Anyone trying to make a protein pocket bind sooner can add ligand or look for a variant whose pocket opens and closes faster. Which pays depends on how the search for the pocket compares with the wait for it to be open. Counted as zero when the pocket is already open, that wait averages $p_c/a$, where $p_c$ is the probability of finding the pocket closed and $a$ its opening rate. Here both times are calculated for a model target in a liquid of diffusing, non-interacting ligands.

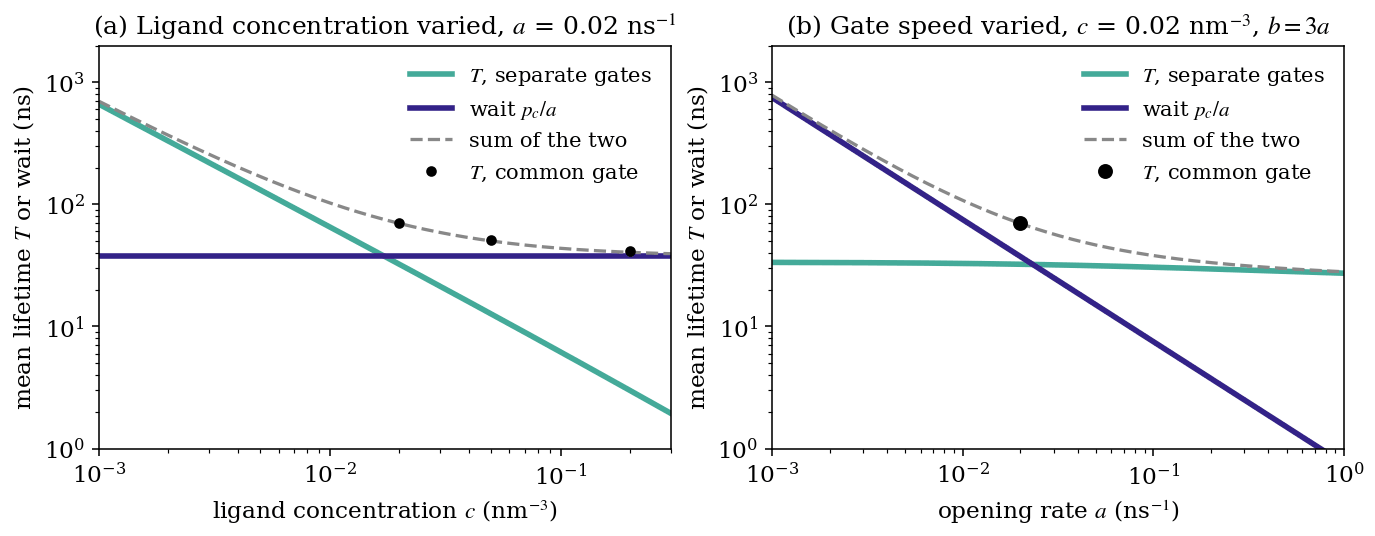

The teal curve, for which each ligand has its own gate, serves as the search time. In (a), the crossing with the blue line sets the scale. There the dashed sum is twice the wait, so even unlimited ligand could only halve it. At the left edge the wait is about 5% of the sum; at the right edge the search is.

The black dot at $c = 0.02$ nm⁻³ in (a) and the one in (b) are the same system, simulated with one gate shared by all ligands. Ten times more ligand leads to the last dot in (a), near 40 ns. For a gate ten times faster, follow the dashed estimate in (b) to $a = 0.2$ ns⁻¹: it ends lower. Here, gate speed is the better investment.